# Cochran distribution of the triplet invariant

A unit cell holds $N$ point atoms with positive scattering weights $Z_j$ at fractional positions $\mathbf r_j$. With $\sigma_n=\sum_j Z_j^n$ and $a_j=Z_j/\sigma_2^{1/2}$, the normalised structure factor is

$$E(\mathbf h)=\sum_{j=1}^N a_j\,e^{2\pi i\,\mathbf h\cdot\mathbf r_j}=|E(\mathbf h)|\,e^{i\varphi(\mathbf h)} .$$

Take linearly independent integer index vectors $\mathbf h$ and $\mathbf k$, and put $\mathbf h_1=\mathbf h$, $\mathbf h_2=\mathbf k$, $\mathbf h_3=-\mathbf h-\mathbf k$. Write $E(\mathbf h_m)=E_m=R_me^{i\varphi_m}$ and $\Phi=\varphi_1+\varphi_2+\varphi_3$, reduced to $(-\pi,\pi]$. The weights obey $\sum_j a_j^2=1$, and $\varepsilon$ stands for $\sum_j a_j^3=\sigma_3\sigma_2^{-3/2}$.

At given magnitudes, $\Phi$ has the Cochran distribution

$$P(\Phi)=\frac{e^{\kappa\cos\Phi}}{2\pi I_0(\kappa)},\qquad \kappa=2\sigma_3\sigma_2^{-3/2}\,|E_1E_2E_3| , \tag{1}$$

where $I_n$ is the modified Bessel function of order $n$. The problems derive it from three premises.

- **(A)** The indices are fixed, and the positions are independent and uniform over the cell (space group $P1$). Angle brackets denote the average over positions.
- **(B)** $N\to\infty$ with a bounded ratio of largest to smallest weight. Then $\sum_j a_j^n$ is of order $N^{1-n/2}$, and $\varepsilon$ is of order $N^{-1/2}$.
- **(C)** $R^4/N\to0$, where $R$ is the largest of $1,R_1,R_2,R_3$.

## At the symbol $\Phi$: why this sum of phases?

**Problem 1.** Show that the joint density of $E_1,E_2,E_3$ depends on the phases through $\Phi$ alone and is even in $\Phi$.

**Solution.** Moving the origin to $\mathbf t$ keeps every magnitude and replaces $\varphi_m$ by $\varphi_m-2\pi\mathbf h_m\cdot\mathbf t$. Since $\mathbf h_1+\mathbf h_2+\mathbf h_3=0$, the sum $\Phi$ is unchanged. Because $\mathbf h$ and $\mathbf k$ are independent, $\mathbf t$ can be chosen to shift $\varphi_1$ and $\varphi_2$ by any two amounts. The uniform distribution of positions is the same after the shift, so at fixed $\Phi$ the density cannot depend on $\varphi_1$ or $\varphi_2$.

The inversion $\mathbf r_j\to-\mathbf r_j$ also preserves the distribution of positions. It conjugates each $E_m$, which keeps the magnitudes and reverses $\Phi$. The density is therefore even in $\Phi$.

## At $\sigma_3$: where does the correlation come from?

**Problem 2.** For one atom put $\theta_m=2\pi\mathbf h_m\cdot\mathbf r$. For complex parameters $u_m$ define

$$Y=\sum_{m=1}^3\left(u_m^*e^{i\theta_m}+u_me^{-i\theta_m}\right).$$

Find the first three moments of $Y$. Then find $\langle|E_m|^2\rangle$ and $\langle E_1E_2E_3\rangle$.

**Solution.** For an integer vector $\mathbf H$, the average of $e^{2\pi i\mathbf H\cdot\mathbf r}$ is 1 if $\mathbf H=0$ and 0 otherwise. A term in a power of $Y$ thus survives when its index vectors, drawn from $\pm\mathbf h_1,\pm\mathbf h_2,\pm\mathbf h_3$, add to zero.

No single vector is zero. The pairs with zero sum are $(\mathbf h_m,-\mathbf h_m)$, each in two orders. The triples with zero sum are $(\mathbf h_1,\mathbf h_2,\mathbf h_3)$ and its negative, each in six orders. Independence of $\mathbf h$ and $\mathbf k$ excludes further relations such as $2\mathbf h_1+\mathbf h_2=0$. Hence

$$\langle Y\rangle=0,\qquad \langle Y^2\rangle=2\sum_m|u_m|^2,\qquad \langle Y^3\rangle=12\,\mathrm{Re}(u_1u_2u_3). \tag{2}$$

In a product of two or three structure factors, a term averages to zero if some atom appears in it just once. The surviving terms take all their factors from the same atom:

$$\langle|E_m|^2\rangle=\sum_j a_j^2=1,\qquad \langle E_1E_2E_3\rangle=\sum_j a_j^3=\varepsilon .$$

By the same rule $\langle E_mE_n\rangle=\langle E_mE_n^*\rangle=0$ for $m\ne n$. The three structure factors are uncorrelated in pairs, yet their product has a positive mean, because each atom's own three phase factors multiply to 1.

## At the factor 2: adding up the atoms

**Problem 3.** Expand the cumulant generating function

$$K(u)=\ln\Big\langle\exp\sum_m2\,\mathrm{Re}(u_m^*E_m)\Big\rangle$$

through third order in $u$.

**Solution.** The exponent equals $\sum_j a_jY_j$, where $Y_j$ is $Y$ evaluated at $\mathbf r_j$. The atoms are independent, so $K=\sum_j\ln\langle e^{a_jY}\rangle$. Let $\rho$ be the largest $|u_m|$, so that $|Y|\le6\rho$. Since $\langle Y\rangle=0$, for small $a_j\rho$ each term is

$$\ln\langle e^{a_jY}\rangle=\tfrac12a_j^2\langle Y^2\rangle+\tfrac16a_j^3\langle Y^3\rangle+O(a_j^4\rho^4).$$

Inserting (2) and summing with premise (B) gives

$$K(u)=\sum_m|u_m|^2+2\varepsilon\,\mathrm{Re}(u_1u_2u_3)+O(\rho^4/N). \tag{3}$$

The factor 2 is $12/3!$. It counts the triplet and its negative.

## At the exponential: why not just $1+\kappa\cos\Phi$?

**Problem 4.** Find the density $p(E)$ of the six real components of $E=(E_1,E_2,E_3)$.

**Solution.** Give each arrangement of atoms the weight $\exp[\sum_m2\,\mathrm{Re}(u_m^*E_m)-K(u)]$, whose average is 1. The weight is a function of $E$, so for every $u$ the reweighted density $p_u$ satisfies

$$p(E)=p_u(E)\,\exp\Big[K(u)-\sum_m2\,\mathrm{Re}(u_m^*E_m)\Big]. \tag{4}$$

Choose $u$ so that the reweighted means $\partial K/\partial u_m^*$ equal the values $E_m$ at which $p$ is wanted. By (3),

$$E_1=u_1+\varepsilon u_2^*u_3^*+O(\rho^3/N),\qquad\text{so}\qquad u_1=E_1-\varepsilon E_2^*E_3^*+O(R^3/N),$$

and likewise for the cyclic permutations.

*The prefactor.* The weight factorises over atoms, so they stay independent, with bounded contributions of comparable size. The local central limit theorem then gives the density at its own mean as $(2\pi)^{-3}(\det C)^{-1/2}$, where $C$ is the covariance matrix of the six components. This matrix is one quarter of the matrix of second derivatives of $K$ with respect to the real and imaginary parts of $u$.

The quadratic term of (3) contributes half the unit matrix to $C$. The cubic term contains no square of a component, so it adds a traceless matrix of order $\varepsilon R$, which leaves the determinant unchanged in first order. Thus $\det C=2^{-6}[1+O(R^2/N)]$ and $p_u(E)\to\pi^{-3}$.

*The exponent.* Completing the square turns the bracket in (4) into

$$-\sum_mR_m^2+\sum_m|u_m-E_m|^2+2\varepsilon\,\mathrm{Re}(u_1u_2u_3)+O(R^4/N).$$

The second sum is of order $\varepsilon^2R^4$, that is $R^4/N$. Replacing $u$ by $E$ in the cubic term makes a change of the same order. Premise (C) removes all these remainders and leaves

$$p(E)=\pi^{-3}\exp\left(-R_1^2-R_2^2-R_3^2+2\varepsilon R_1R_2R_3\cos\Phi\right). \tag{5}$$

If the three magnitudes grow as $N^{1/6}$, then $\kappa=2\varepsilon R_1R_2R_3$ stays of order one while $R^4/N$ falls as $N^{-1/3}$. The derivation therefore fixes the whole exponential at finite $\kappa$, including the terms beyond $1+\kappa\cos\Phi$.

## At the Bessel function: fixing the magnitudes

**Problem 5.** Obtain (1) and its equal-atom form. Find the mean of $\cos\Phi$, and check the factor 2 against Problem 2.

**Solution.** The area element of $E_m$ is $R_m\,dR_m\,d\varphi_m$, and the change from $(\varphi_1,\varphi_2,\varphi_3)$ to $(\varphi_1,\varphi_2,\Phi)$ has unit Jacobian. At fixed magnitudes, every factor of (5) except $e^{\kappa\cos\Phi}$ cancels on normalising. The integral

$$\int_{-\pi}^{\pi}e^{\kappa\cos\Phi}\,d\Phi=2\pi I_0(\kappa)$$

then gives (1). For equal atoms $\sigma_n=NZ^n$, so

$$\kappa=2N^{-1/2}|E_1E_2E_3| .$$

For $\kappa>0$ the maximum lies at $\Phi=0$. Real weights give $\varphi(\mathbf h+\mathbf k)=-\varphi_3$, so the most probable value of $\varphi(\mathbf h+\mathbf k)$ is $\varphi(\mathbf h)+\varphi(\mathbf k)$.

Differentiating the logarithm of the normalising integral with respect to $\kappa$ gives the mean at fixed magnitudes:

$$\overline{\cos\Phi}=\frac{I_1(\kappa)}{I_0(\kappa)}=\frac{\kappa}{2}+O(\kappa^3). \tag{6}$$

At zeroth order in $\varepsilon$, (5) makes the magnitudes independent, each with the Wilson density $2R_me^{-R_m^2}$ and mean square 1. To first order, (6) then yields

$$\langle R_1R_2R_3\cos\Phi\rangle=\varepsilon\,\langle R_1^2R_2^2R_3^2\rangle=\varepsilon ,$$

which agrees with Problem 2.

## At the centric formula: why half of $\kappa$?

**Problem 6.** Replace (A) by $N/2$ pairs of like atoms at $\pm\mathbf r_j$, with the $\mathbf r_j$ independent and uniform and the origin on the inversion centre. The sums $\sigma_n$ still run over all $N$ atoms. Find the probability $P_+$ that $E_1E_2E_3$ is positive at given magnitudes.

**Solution.** Now $E_m=\sum_{\text{pairs}}2a_j\cos(2\pi\mathbf h_m\cdot\mathbf r_j)$ is real. For real $u_m$ we have $\sum_mu_mE_m=\sum_{\text{pairs}}a_jY_j$. This is the sum of Problem 3 taken over half the atoms, so

$$K(u)=\ln\Big\langle\exp\sum_mu_mE_m\Big\rangle=\tfrac12\sum_mu_m^2+\varepsilon u_1u_2u_3+O(\rho^4/N).$$

Reweight with $\exp[\sum_mu_mE_m-K]$. Matching the means gives $u_1=E_1-\varepsilon E_2E_3+O(R^3/N)$ and its cyclic permutations, and the covariance matrix tends to the $3\times3$ unit matrix. Completing the square as in Problem 4 gives

$$p(E)=(2\pi)^{-3/2}\exp\Big(-\tfrac12\sum_mE_m^2+\varepsilon E_1E_2E_3\Big).$$

Keep the definition of $\kappa$ in (1). The four sign combinations with positive product each carry the weight $e^{\kappa/2}$, and the other four each carry $e^{-\kappa/2}$. Therefore

$$P_+=\frac{e^{\kappa/2}}{e^{\kappa/2}+e^{-\kappa/2}}=\frac12+\frac12\tanh\frac{\kappa}{2}. \tag{7}$$

The odds for a positive product are $e^{\kappa}$, whereas (1) gives $P(0)/P(\pi)=e^{2\kappa}$. Restricting (1) to $\Phi=0$ and $\pi$ would double the logarithm of the odds, because it overlooks that the centric cell has half as many independent positions.

## At the numbers: benzophenone

**Problem 7.** A cell contains four molecules of benzophenone, $\mathrm{C_{13}H_{10}O}$. Its 56 non-hydrogen atoms are 52 carbon atoms ($Z=$ 6) and 4 oxygen atoms ($Z=$ 8). Assume a model in which hydrogen is omitted, the other atoms are points placed according to (A), and the limiting laws are adopted at this finite $N$.

(a) Find $\varepsilon$ and compare it with the equal-atom value.

(b) For $R_1=R_2=R_3=R$ with $R=$ 1.0, 1.5 and 2.0, find $\kappa$, the mean of $\cos\Phi$, the root-mean-square phase $\Phi_{\rm rms}$ and the probability $W$ that $|\Phi|<\pi/2$. Find also $P_+$ for the same atoms arranged in inversion pairs.

(c) Find the common magnitude that gives $W=$ 0.9, and the probability that a single reflection exceeds it.

**Solution.** (a) The sums are $\sigma_2=$ 2128 and $\sigma_3=$ 13280, so $\varepsilon=$ 0.1353. The equal-atom value is $N^{-1/2}=$ 0.1336. The unequal weights raise $\kappa$ by 1.2 %, and the cell has the same $\varepsilon$ as $\varepsilon^{-2}=$ 54.6 equal atoms.

(b) Here $\kappa=2\varepsilon R^3$. The mean cosine follows from (6), $P_+$ from (7), and the other two quantities from (1):

$$\Phi_{\rm rms}^2=\int_{-\pi}^{\pi}\Phi^2P(\Phi)\,d\Phi,\qquad W=\int_{-\pi/2}^{\pi/2}P(\Phi)\,d\Phi .$$

The table gives the model's values, with the parameter of premise (C) in the last column.

| $R$ | $\kappa$ | $\overline{\cos\Phi}$ | $\Phi_{\rm rms}$ (degrees) | $W$ | $P_+$ | $R^4/N$ |
|---|---|---|---|---|---|---|
| 1.0 | 0.271 | 0.134 | 95.2 | 0.585 | 0.567 | 0.0179 |
| 1.5 | 0.913 | 0.415 | 75.1 | 0.761 | 0.714 | 0.0904 |
| 2.0 | 2.16 | 0.723 | 47.5 | 0.938 | 0.897 | 0.286 |

A uniform phase has $\Phi_{\rm rms}=\pi/\sqrt3$, or 104 degrees, and $W=1/2$. Each row is narrower than this and narrower than the row above it.

Compared with the flat density $1/(2\pi)$ of a uniform phase, the distribution (1) gathers ever more closely around $\Phi=0$ as the common magnitude grows. The figure shows it for the three rows of the table at fixed $\varepsilon=$ 0.1353, and the area under each curve between the marks at $\pm\pi/2$ is $W$. The ratio of maximum to minimum, $P(0)/P(\pi)=e^{2\kappa}$, rises from 1.7 at $R=$ 1.0 to 76 at $R=$ 2.0.

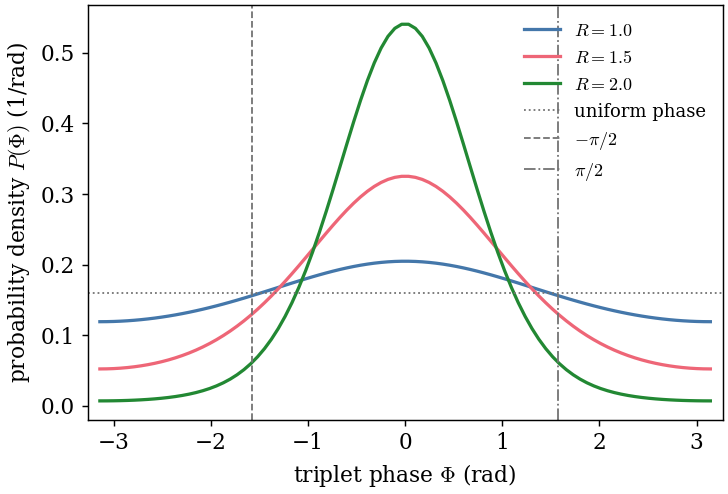

(c) Solving $W(\kappa)=$ 0.9 gives $\kappa=$ 1.74. This requires $|E_1E_2E_3|=\kappa/(2\varepsilon)=$ 6.45, or a common magnitude $R_*=$ 1.86. Integrating the Wilson density from $R_*$ upwards gives $e^{-R_*^2}$, so a reflection of the model exceeds this magnitude with probability 3.1 %. For a triplet with all three magnitudes equal to $R_*$, the estimate $\varphi(\mathbf h+\mathbf k)=\varphi(\mathbf h)+\varphi(\mathbf k)$ has a root-mean-square error of 54.7 degrees in the model.